# The critical end point of a field-induced transition: limits and scaling

A crystal is polarised by a field $E$ along [111]. Its free energy density is

$$F=\tfrac a2P^2+\tfrac b4P^4+\tfrac c6P^6-EP,\qquad b<0,\; c>0 .$$

**Premises.** $P$ is uniform, parallel to [111] and in equilibrium. The stress is zero. Disorder enters through the effective coefficients alone: $a=\alpha_0(T-T_0)$, with $\alpha_0>0$, $b$ and $c$ constant. SI units are used, with $\chi=dP/dE$, so the relative susceptibility is $\chi/\varepsilon_0$. The strain along [111] is $QP^2$, hence $d_{33}=2Q\chi P$.

## 1. Reduce the parameters

**Predict:** how many dimensionless groups can be formed from $a,b,c,E$?

Equilibrium requires $E=aP-|b|P^3+cP^5$. The units of $P$ and $E$ are independent, so four quantities leave two groups. Take

$$p=P\sqrt{\frac{c}{|b|}},\qquad t=\frac{ac}{b^2},\qquad e=\frac{E\,c^{3/2}}{|b|^{5/2}} .$$

Then

$$e=tp-p^3+p^5,\qquad \hat\chi=\frac{dp}{de}=\frac{b^2}{c}\,\chi .$$

Completing the square in the slope gives

$$\frac1{\hat\chi}=t-3p^2+5p^4=\left(t-\tfrac9{20}\right)+5\left(p^2-\tfrac3{10}\right)^2 .$$

**Predict:** at which $t$ does $e(p)$ stop folding back?

The slope has no negative part once $t\ge 9/20$. At $t=9/20$ it touches zero at $p_c=\sqrt{3/10}$. Inserting both values into $e(p)$ gives $e_c=\tfrac6{25}p_c$. In the original variables,

$$P_{cp}^2=\frac{3|b|}{10c},\qquad a_{cp}=\frac{9b^2}{20c},\qquad E_{cp}=\frac{6b^2}{25c}\sqrt{\frac{3|b|}{10c}} .$$

As $|b|\to0$ at fixed $c$, $E_{cp}$ vanishes as $|b|^{5/2}$. As $c\to0$ at fixed $b$, it grows as $c^{-3/2}$.

## 2. Follow the first-order line

Let $f=F c^2/|b|^3$, and let $m$ be the mean of the two coexisting polarisations. Equal free energies and a common field mean that $f$ minus its minimum value $f_*$ has two double roots:

$$f-f_*=\tfrac16(p^2-2mp+n)^2(p^2+4mp+k).$$

Matching the powers $p^4$ and $p^3$ gives $n=\tfrac83m^2-\tfrac12$ and $k=\tfrac{20}3m^2-\tfrac12$. The powers $p^2$ and $p$ then give the line itself:

$$t=\tfrac{80}9m^4-2m^2+\tfrac14,\qquad e=\tfrac83m^3\left(\tfrac83m^2-\tfrac12\right).$$

It starts at zero field with $m^2=3/16$, $t=3/16$. It ends where the two roots merge, at $m^2=3/10$. Between these ends the last factor of $f-f_*$ is nowhere negative, so both phases are global minima.

**Predict:** what is the slope of the line?

Differentiation gives $de/dt=m$. The slope therefore rises from $\sqrt3/4$ to $p_c$.

The jump satisfies $(\Delta p)^2=4(m^2-n)=2-\tfrac{20}3m^2$. With $\tau=t-\tfrac9{20}<0$, expansion about the end gives

$$\Delta p\approx\sqrt{2|\tau|}\left(1+\tfrac25|\tau|\right).$$

## 3. Small and large parameters

**Small $e$, with $t>3/16$.** Iterating $tp=e+p^3-p^5$ gives

$$p\approx\frac et\left(1+\frac{e^2}{t^3}\right).$$

The correction is positive because $b<0$.

**Large $e$, fixed $t$.** The quintic term leads:

$$p\approx e^{1/5}+\tfrac15e^{-1/5}.$$

**Predict:** why is $t$ missing from this correction?

At large $p$ the term $tp$ is smaller than $p^3$, so $t$ enters one order later. The linear and quintic asymptotes cross at $e=t^{5/4}$.

**Large $t$, or small $|b|$ at fixed $a>0$.** For $p>0$,

$$\frac{p^3}{tp+p^5}=\frac1{t/p^2+p^2}\le\frac1{2\sqrt t}.$$

The cubic term thus drops out at every field, and the response passes directly from linear to quintic near $e=t^{5/4}$.

**Small $t$, $e\to0^+$.** The stable state is polar, with $p^2=\tfrac12(1+\sqrt{1-4t})$. Hence

$$p\approx1-\tfrac t2,\qquad \hat\chi\approx\tfrac12(1+3t).$$

## 4. Approach the end point

Write $p=p_c+q$ and $h=e-e_c-p_c\tau$. The equation of state becomes

$$h=\tau q+2q^3+5p_cq^4+q^5 .$$

**Predict:** at $\tau=0$, which power of $h$ governs $\hat\chi$?

The cubic term leads. Let $s=(h/2)^{1/3}$, with the sign of $h$. Then $q\approx s-\tfrac56p_cs^2$. Differentiating, and using $10p_c^2=3$,

$$\hat\chi\approx\frac1{6s^2}\left(1-\frac{s}{2p_c}\right),\qquad p\hat\chi\approx\frac{p_c}{6s^2}\left(1+\frac{s}{2p_c}\right).$$

To leading order, therefore,

$$\chi\approx\frac1{6|b|}\left(\frac{2|b|}{|E-E_{cp}|}\right)^{2/3},\qquad d_{33}\approx2QP_{cp}\,\chi .$$

Both diverge as $|E-E_{cp}|^{-2/3}$. Their corrections have opposite signs: at equal small distances $\chi$ is larger below $E_{cp}$, and $d_{33}$ is larger above it. Each correction amounts to one tenth at $|E-E_{cp}|=E_{cp}/50$.

**Predict:** what happens at fixed $\tau>0$?

The completed square puts the peak of $\hat\chi$ at $p=p_c$, that is at $h=0$, with height $1/\tau$. In the original variables,

$$\chi_{\max}=\frac1{a-a_{cp}}\quad\text{at}\quad E=E_{cp}+P_{cp}(a-a_{cp}).$$

Along this path $\chi=P_{cp}/(E-E_{cp})$, so the exponent is $-1$. The two leading laws, $1/\tau$ and $1/(6s^2)$, meet at

$$|h|=2(\tau/6)^{3/2}.$$

Nearer to $h=0$ the peak is rounded; farther out, while $|s|\ll p_c$, the $-2/3$ law holds.

## 5. Put in numbers

A model memory capacitor stands in for PbMg$_{1/3}$Nb$_{2/3}$O$_3$ with the field along [111]. Its oxide film is mechanically free, and all its parameters are assumed, so the results belong to the model:

- $|b|=$ 10⁸ V m⁵/C³ and $c=$ 8 × 10⁸ V m⁹/C⁵
- $\alpha_0=$ 5 × 10⁵ V m/(C K) and $T_0=$ 220 K
- $Q=$ 0.02 m⁴/C² and film thickness 200 nm

The first-order line starts at 224.69 K in zero field. It ends at

- $T_{cp}=$ 231.25 K
- $P_{cp}=$ 0.194 C/m²
- $E_{cp}=$ 5.81 × 10⁵ V/m, or 0.116 V across the film

At $T_{cp}$ the linear and quintic asymptotes cross at 1.63 × 10⁶ V/m, above $E_{cp}$.

Now hold $T=T_{cp}$ and move the field by 10⁴ V/m to either side.

**Predict:** which side has the larger $\chi$, and which the larger $d_{33}$?

The leading laws give $\chi/\varepsilon_0=$ 1.39 × 10⁵ and $d_{33}=$ 9.51 nm/V on both sides. The corrections separate them:

| Quantity | Below $E_{cp}$ | Above $E_{cp}$ |
|---|---|---|
| $\chi/\varepsilon_0$, with correction | 1.52 × 10⁵ | 1.25 × 10⁵ |
| $\chi/\varepsilon_0$, full equation | 1.54 × 10⁵ | 1.27 × 10⁵ |
| $d_{33}$ in nm/V, with correction | 8.61 | 10.4 |
| $d_{33}$ in nm/V, full equation | 8.47 | 10.3 |

At 1 K above $T_{cp}$ the divergence is cut off. The peak is $\chi/\varepsilon_0=$ 2.26 × 10⁵, at a field of 6.78 × 10⁵ V/m. The crossover to the $-2/3$ law lies 4810 V/m to either side of that peak.

The relative susceptibility $\chi/\varepsilon_0$ is plotted against the distance of the field above its peak position, with the temperature held at 0.1 K and at 1 K above $T_{cp}$. Each curve is flat close to the peak and bends towards the $-2/3$ law farther out. Nearer to $T_{cp}$ the plateau is higher and the bend lies closer to the peak.

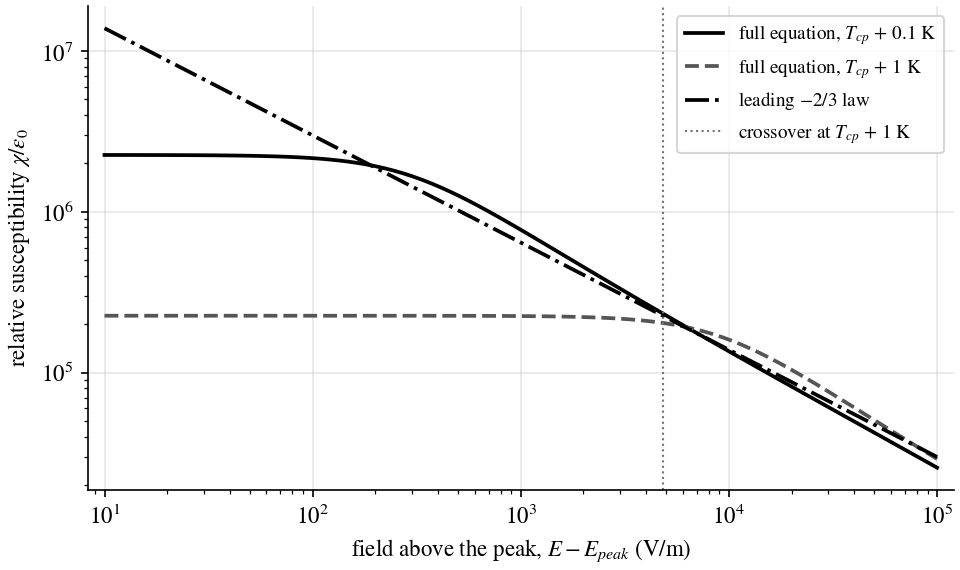

